# Reading twist and mismatch from moiré maps

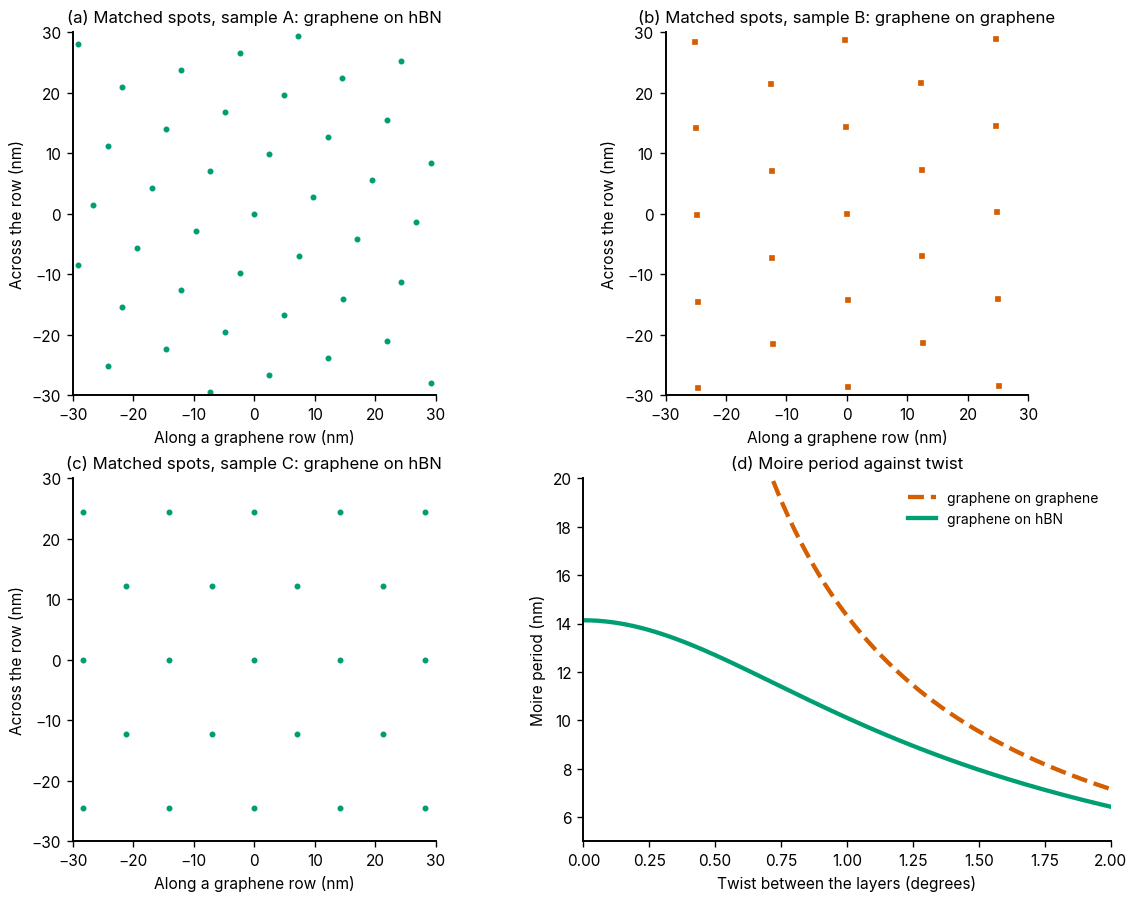

The maps are calculated for flat, rigid layers, with a rounded graphene lattice constant of 0.25 nm. Each spot marks a place where the stacking matches that at the centre.

**1. Sample C is untwisted. How much larger is the hBN lattice constant?**

Neighbouring spots on the middle row of (c) are about 14 nm apart, or 56 graphene cells. The larger hBN cells fit one fewer time, 55. The mismatch is therefore $1/55\approx1.8\%$.

**2. How large is the twist in sample A?**

Measure from the central spot in (a) to a nearest neighbour. Find that length on the solid curve in (d) and read down: about 1°.

**3. Which way is the hBN in A turned?**

Over a distance $L$, the mismatch shifts hBN by $0.018L$ forwards. A 1° anticlockwise twist adds $0.0175L$ to the left, so the total shift points about 44° left of the path. At a matched spot this shift must be a graphene lattice vector, for example one along the row. The path to that spot then runs 44° below the row; for a clockwise twist, 44° above. From the centre of (a), only the lower-right path meets a nearest neighbour. The hBN is turned anticlockwise.